\section*{Mass and $g$-factor from a saturating spin gas}

Model the electrons of a Si MOSFET in an in-plane field $B$ as an ideal two-dimensional Fermi gas at $T\to0$, with a parabolic band of mass $m$, a factor $g>0$ and an assumed valley degeneracy $g_v=2$. The layer has zero thickness, so the field enters through the spin energies $\mp\Delta/2$ alone, with $\Delta=g\mu_BB$. The upper sign belongs to the majority spin. Your task is to infer $m$ and $g$.

\subsection*{The data}

These values were made for the exercise and rounded as data are. Densities are $n=xn_0$ with $n_0=10^{11}\,\mathrm{cm^{-2}}$, taken as free of error. $B_c$ is the field at which the spin polarisation becomes complete.

\begin{center}
\begin{tabular}{lcccc}
$x$ & 0.8 & 1.2 & 1.6 & 2.0\\
$B_c$ (T) & 5.6 & 8.2 & 11.0 & 13.9
\end{tabular}
\end{center}

Each $B_c$ has an independent standard error $\sigma_B=0.1$ T. A separate measurement at $x=0.8$, between 8 and 12 T, gives the slope of the chemical potential at fixed density:
\begin{equation}
s\equiv-\left(\frac{\partial\mu}{\partial B}\right)_n=0.070\pm0.002\ \mathrm{meV/T}.
\end{equation}

\subsection*{Step 1: polarise the gas}

Let $N_\pm=N(1\pm p)/2$, and let $E_F$ be the Fermi energy at $p=0$. In $d$ dimensions $N_\pm\propto\epsilon_\pm^{d/2}$, so the kinetic Fermi energies are $\epsilon_\pm=E_F(1\pm p)^{2/d}$. The mean kinetic energy in each filled sphere is $d\,\epsilon_\pm/(d+2)$. Hence
\begin{equation}
\frac{E}{N}=\frac{d}{d+2}\,E_F\,\frac{(1+p)^{1+2/d}+(1-p)^{1+2/d}}{2}.
\end{equation}

\textbf{Predict:} what condition fixes $p$ in a field?

Minimise $E/N-p\Delta/2$. This gives
\begin{equation}
\Delta=E_F\left[(1+p)^{2/d}-(1-p)^{2/d}\right],
\end{equation}
which states that both spins share one chemical potential. Saturation, $p=1$, occurs at $\Delta=2^{2/d}E_F$. For $d=3$ the energy prefactor is $3/5$, the exponents are $5/3$, and saturation lies at $2^{2/3}E_F$. For the layer, $d=2$ and
\begin{equation}
\frac{E}{N}=\frac{E_F}{2}(1+p^2),\qquad p=\frac{g\mu_BB}{2E_F}\quad(B\le B_c),\qquad g\mu_BB_c=2E_F.
\end{equation}

\subsection*{Step 2: what does $B_c$ determine?}

Counting states in the plane gives $n=g_vmE_F/(\pi\hbar^2)$. Therefore
\begin{equation}
B_c=\beta x,\qquad \beta=\frac{2\pi\hbar^2n_0}{g_v\,\mu_B\,m g}.
\end{equation}

\textbf{Predict:} can more densities separate $m$ from $g$?

They cannot: every $B_c$ depends on the product $mg$. Least squares through the origin gives
\begin{equation}
\beta=\frac{\sum_i x_iB_{c,i}}{\sum_i x_i^2},\qquad
\delta\beta=\frac{\sigma_B}{\sqrt{\sum_i x_i^2}},
\end{equation}
where $\delta\beta$ follows by adding the independent contributions $x_i\sigma_B/\sum_jx_j^2$ in quadrature. The data yield $\beta=6.91\pm0.03$ T. The sum of squared residuals divided by $\sigma_B^2$ is 2.3, below its expectation of 3 for four points and one fitted parameter.

\subsection*{Step 3: separate the factors}

\textbf{Predict:} how does $\mu$ move with $B$ below and above $B_c$?

Below $B_c$, $\mu=(\epsilon_++\epsilon_-)/2=E_F$, which is independent of $B$. Above $B_c$ the majority spin holds all electrons, so $\epsilon_+=2E_F$ and
\begin{equation}
\mu=2E_F-\tfrac12g\mu_BB.
\end{equation}
The slope was measured above saturation, so $s=g\mu_B/2$. Insert this into $\beta$:
\begin{equation}
g=\frac{2s}{\mu_B},\qquad m=\frac{\pi\hbar^2n_0}{g_v\,\beta s}.
\end{equation}

\subsection*{Step 4: carry the errors through}

\textbf{Predict:} which has the smaller relative error, $m$ or $mg$?

Take the errors of $\beta$ and $s$ as independent. To first order, $dg/g=ds/s$ and $dm/m=-d\beta/\beta-ds/s$, so
\begin{equation}
\frac{\delta g}{g}=\frac{\delta s}{s},\qquad
\frac{\delta m}{m}=\sqrt{\left(\frac{\delta\beta}{\beta}\right)^2+\left(\frac{\delta s}{s}\right)^2},\qquad
\frac{\delta(mg)}{mg}=\frac{\delta\beta}{\beta}.
\end{equation}
The slope error cancels in the product, which is therefore the better determined quantity. The correlation coefficient of $m$ and $g$ is
\begin{equation}
r=-\frac{\delta s/s}{\delta m/m}=-0.985.
\end{equation}
The inferred model parameters are
\begin{equation}
g=2.42\pm0.07,\qquad
\frac{m}{m_e}=0.247\pm0.007.
\end{equation}
The relative error is 2.9\% for $m$ and 0.49\% for $mg$.

The saturation fields confine $m$ and $g$ jointly to a narrow strip, whereas the slope confines $g$ alone. The curves show $m/m_e$ against $g$ for $\beta\pm\delta\beta$ at fixed $n_0$ and $g_v=2$, and the vertical lines mark $g\pm\delta g$ from the slope. Where the two ranges overlap, a larger $g$ goes with a smaller $m$, as the negative $r$ says.

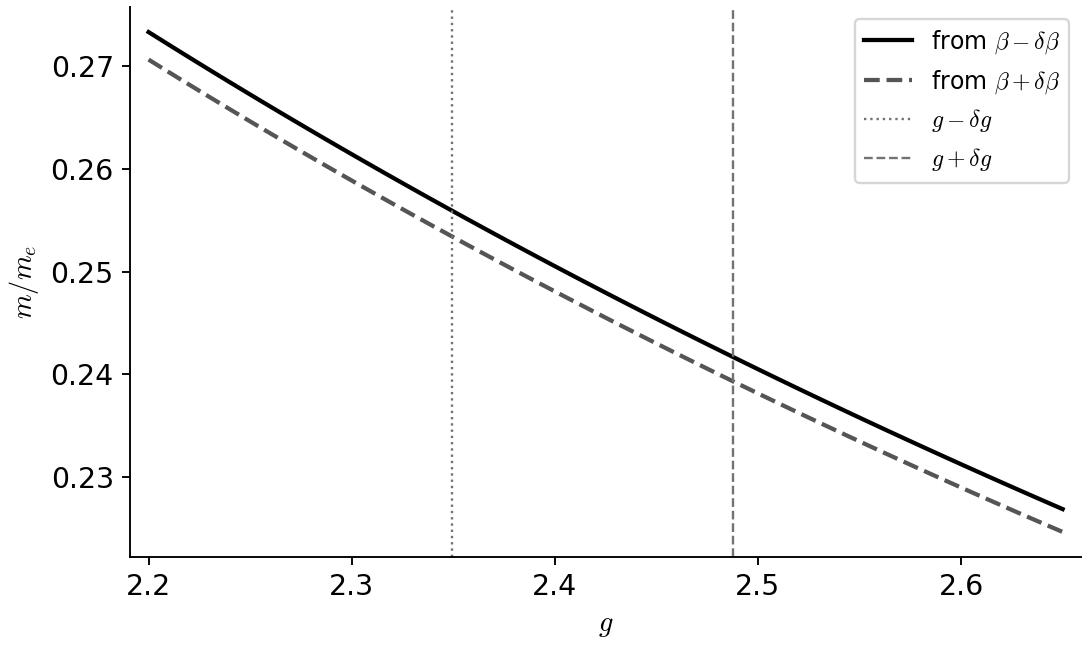

\subsection*{Step 5: predict the heat capacity}

Let $\gamma=\lim_{T\to0}C/T$. The Sommerfeld expansion gives $\gamma=\pi^2k_B^2D/3$, where $D$ is the total density of states at $\mu$. Each spin contributes in proportion to $\epsilon_\pm^{d/2-1}$, so for $0\le p<1$
\begin{equation}
\gamma(p)=\gamma_0\,\frac{(1+p)^{1-2/d}+(1-p)^{1-2/d}}{2}.
\end{equation}
For $d=3$ the exponents are $1/3$.

\textbf{Predict:} what happens in the layer as $B$ passes $B_c$?

For $d=2$, $\gamma=\gamma_0$ below $B_c$. Above $B_c$ the minority spin has no states at $\mu$, and $\gamma=\gamma_0/2$. At $n=n_0$ the fit gives $E_F=\beta s=0.484$ meV, hence
\begin{equation}
\frac{\gamma_0}{Nk_B}=\frac{\pi^2k_B}{3\beta s}=0.586\pm0.017\ \mathrm{K^{-1}}.
\end{equation}
Its relative error equals that of $m$, because both vary as $1/(\beta s)$.